# Temperature ripple during pulsed hot-carrier stress

A transistor under pulsed stress heats while the pulse is on and cools while it is off, so its damage accumulates at a temperature that changes within each pulse. We solve the smallest model of this cycle, a single thermal node, and evaluate it for a silicon-on-insulator (SOI) transistor pulsed at 1 MHz. We then compare it with the general result for a linear thermal network.

## The one-node model

The premises are:

- The transistor body has one uniform temperature $T=T_0+\theta$, where $T_0$ is the fixed temperature of the heat sink and $\theta$ is the rise.
- The body has heat capacity $C$ and loses heat through a thermal resistance $R_{th}$, which lumps together the buried oxide and the contacts. Both are independent of temperature.
- The dissipated power $p(t)$ equals a constant $P$ for a time $t_a$ and zero for a time $t_b$, repeating. The period is $t_p=t_a+t_b=1/f$ and the duty factor is $D=t_a/t_p$.

Energy conservation reads $C\dot\theta=p-\theta/R_{th}$. With the time constant $\tau=R_{th}C$ it becomes

$$\tau\dot\theta+\theta=R_{th}\,p(t). \tag{1}$$

Continuous (DC) power gives the steady rise $\theta_\infty=R_{th}P$.

## Solution in closed form

Define the decay factors $a=e^{-t_a/\tau}$ and $b=e^{-t_b/\tau}$. If pulse $n$ starts at the rise $\theta_n$, then at a time $t$ into that pulse

$$\theta(t)=\theta_\infty+(\theta_n-\theta_\infty)\,e^{-t/\tau}. \tag{2}$$

The pulse ends at $\theta_\infty(1-a)+a\theta_n$, and the pause multiplies this value by $b$:

$$\theta_{n+1}=ab\,\theta_n+b(1-a)\,\theta_\infty .$$

Since $ab<1$, this map has one fixed point, and the distance from it shrinks by the factor $ab$ in each period. The fixed point is the periodic steady state. In that state $\theta$ rises throughout the pulse and falls throughout the pause, so its extremes lie at the switching instants:

$$\theta_{\max}=\theta_\infty\frac{1-a}{1-ab},\qquad \theta_{\min}=b\,\theta_{\max}.$$

Their difference is the **peak-to-peak ripple**,

$$\Delta\theta=R_{th}P\,\frac{(1-e^{-t_a/\tau})(1-e^{-t_b/\tau})}{1-e^{-(t_a+t_b)/\tau}}. \tag{3}$$

To find the mean, integrate (1) over one period of the steady state. The derivative term drops out because $\theta$ returns to its starting value, which leaves the **steady mean rise**

$$\bar\theta=R_{th}P\,\frac{t_a}{t_a+t_b}=D\,\theta_\infty. \tag{4}$$

At fixed duty factor the mean is independent of both the heat capacity and the frequency.

Integrating (1) over the pulse alone gives $\tau\Delta\theta+t_a\bar\theta_{on}=t_a\theta_\infty$. The mean rise while the stress is applied is therefore

$$\bar\theta_{on}=\theta_\infty-\frac{\tau}{t_a}\,\Delta\theta. \tag{5}$$

## Slow and fast pulsing

Write $\lambda=1/\tau$. Using $(1+a)/(1-a)=\coth(\lambda t_a/2)$ and the same relation for $b$, equation (3) becomes

$$\Delta\theta=\theta_\infty\,g(\lambda),\qquad g(\lambda)=\frac{2}{\coth(\lambda t_a/2)+\coth(\lambda t_b/2)}. \tag{6}$$

For $z>0$, $\coth z$ exceeds both $1$ and $1/z$. This gives two bounds:

$$\Delta\theta<\theta_\infty,\qquad \Delta\theta<\frac{P\,t_at_b}{C\,t_p}=\frac{PD(1-D)}{Cf}. \tag{7}$$

The ripple approaches the first bound when $t_a$ and $t_b$ are both long compared with $\tau$: the body then heats fully and cools fully. It approaches the second when both are short compared with $\tau$: the ripple then falls as $1/f$ and is set by the heat capacity, with $R_{th}$ cancelling.

Inserting the second bound into (5) gives $\bar\theta_{on}>D\theta_\infty=\bar\theta$. On average, the body is hotter during the stress than over the whole cycle.

## Numbers for a model SOI transistor

We assume a thermal resistance $R_{th}$ of 50 K/mW and a heat capacity $C$ of 4 pJ/K. The results below belong to this model device. The stress conditions are a power of 1 mW, a frequency of 1 MHz, a duty factor of 0.25 and a sink temperature of 300 K.

The time constant is then 200 ns, the pulse lasts 250 ns and the pause lasts 750 ns. The decay factors are $a$ = 0.287 and $b$ = 0.0235, so a start-up transient shrinks by a factor of 0.00674 per period.

Continuous power would raise the temperature by 50 K. Under pulsing the rise swings between 0.845 K and 35.9 K. The ripple of 35.1 K is larger than the mean rise of 12.5 K.

The table varies the frequency at fixed $P$ and $D$, so every row has the same mean rise.

| $f$ (MHz) | $\theta_{\max}$ (K) | $\Delta\theta$ (K) | Smaller bound in (7) (K) | $\bar\theta_{on}$ (K) |
|---|---|---|---|---|
| 0.1 | 50.0 | 50.0 | 50 | 46.0 |
| 1 | 35.9 | 35.1 | 46.9 | 21.9 |
| 10 | 14.9 | 4.67 | 4.69 | 12.6 |
| 100 | 12.7 | 0.469 | 0.469 | 12.5 |

## Comparison with a general linear network

Take any number of nodes, with power entering at node 1, the body. The vector of rises obeys

$$\mathsf C\,\dot{\boldsymbol\theta}+\mathsf G\,\boldsymbol\theta=p(t)\,\mathbf e_1 .$$

Here $\mathsf C$ is the constant diagonal matrix of positive heat capacities, with $\mathsf C_{11}=C$. The conductance matrix $\mathsf G$ is constant, symmetric and positive definite, and $\mathbf e_1$ is the unit vector of node 1.

Expand in the modes $\mathsf G\mathbf v_k=\lambda_k\mathsf C\mathbf v_k$, normalised by $\mathbf v_j^T\mathsf C\mathbf v_k=\delta_{jk}$. The contribution of mode $k$ to the body temperature obeys (1), with $\tau$ replaced by $1/\lambda_k$ and $R_{th}$ by $r_k=v_{k,1}^2/\lambda_k\ge0$. Completeness of the modes gives two sum rules:

$$\sum_k r_k=(\mathsf G^{-1})_{11}\equiv R_{th},\qquad \sum_k r_k\lambda_k=\frac1C. \tag{8}$$

Each contribution peaks at the end of the pulse and is lowest at its start. The ripples therefore add, as do the means:

$$\bar\theta=R_{th}PD,\qquad \Delta\theta=P\sum_k r_k\,g(\lambda_k). \tag{9}$$

The mean (4) thus holds for every such network. The ripple (3) is the case in which a single time constant carries all the weight.

The one-node ripple is also an upper bound. Write $g=2xy/(x+y)$ with $x=\tanh(\lambda t_a/2)$ and $y=\tanh(\lambda t_b/2)$. Both $x$ and $y$ are concave in $\lambda>0$, and $2xy/(x+y)$ is concave and increasing in its positive arguments, so $g$ is concave in $\lambda$. Jensen's inequality with the weights $r_k/R_{th}$ and the sum rules (8) gives

$$\Delta\theta\le R_{th}P\,g\!\left(\frac{1}{R_{th}C}\right).$$

Among these networks, none with the same $R_{th}$ and body heat capacity has a larger ripple than the single node.

As an example, connect the body through an assumed resistance $R_A$ of 30 K/mW to a second node with an assumed heat capacity $C_2$ of 100 pJ/K. That node reaches the sink through $R_B=R_{th}-R_A$. The two decay rates are the roots of

$$\lambda^2-\left(\frac1{R_AC}+\frac1{R_AC_2}+\frac1{R_BC_2}\right)\lambda+\frac1{R_AR_BCC_2}=0 .$$

They correspond to time constants of 115 ns and 2080 ns, for which (8) gives the weights 27.5 K/mW and 22.5 K/mW. At 1 MHz the mean rise is still 12.5 K, while the ripple is 26.4 K against 35.1 K for one node.

Jensen's inequality keeps the two-node ripple below the one-node ripple at every frequency, as the plot of both against $f$ shows for $P$ = 1 mW, $D$ = 0.25 and the same $R_{th}$ and $C$. The curves separate at intermediate frequencies but merge at both ends, where the sum rules (8) make them approach the same bounds (7): $\theta_\infty$ = 50 K for slow pulsing and $PD(1-D)/(Cf)$ for fast pulsing. The mean rise stays at 12.5 K throughout, so the ripple exceeds it at low frequencies and is a small correction to it at high ones.

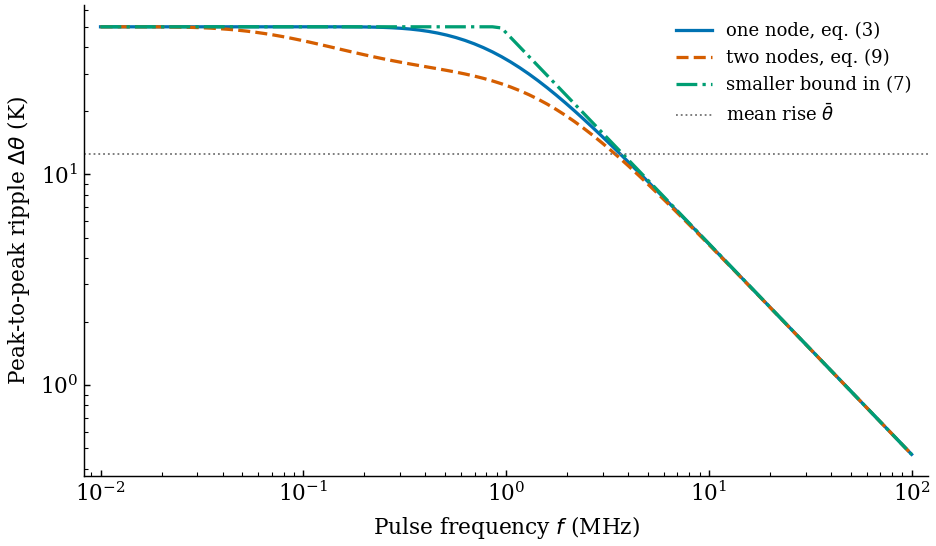

## Consequence for lifetime projection

Return to the one-node model. Assume that at fixed electrical bias a hot-carrier damage dose accumulates during the pulse at a rate proportional to $e^{-E_a/k_BT}$, where $k_B$ is Boltzmann's constant. Take an assumed activation energy $E_a$ of 0.1 eV, with neither damage nor recovery in the pause. The dose per unit on-time, relative to DC stress at the same bias and sink temperature, is

$$A=\frac1{t_a}\int_0^{t_a}\exp\!\left[-\frac{E_a}{k_B}\left(\frac1{T_0+\theta(t)}-\frac1{T_0+\theta_\infty}\right)\right]dt,$$

where $\theta(t)$ is (2) with $\theta_n=\theta_{\min}$. Because $\theta(t)<\theta_\infty$, a positive $E_a$ gives $A<1$.

If failure occurs at a fixed dose reached after many periods, the pulsed lifetime is $1/(DA)$ times the DC lifetime. At 1 MHz the integral gives $A$ = 0.751, and the lifetime ratio is 5.33. Scaling by the duty factor alone gives the smaller ratio 4. Replacing $\theta(t)$ by the cycle mean $\bar\theta$ gives 5.95, which overestimates the lifetime of the model device by 12 percent.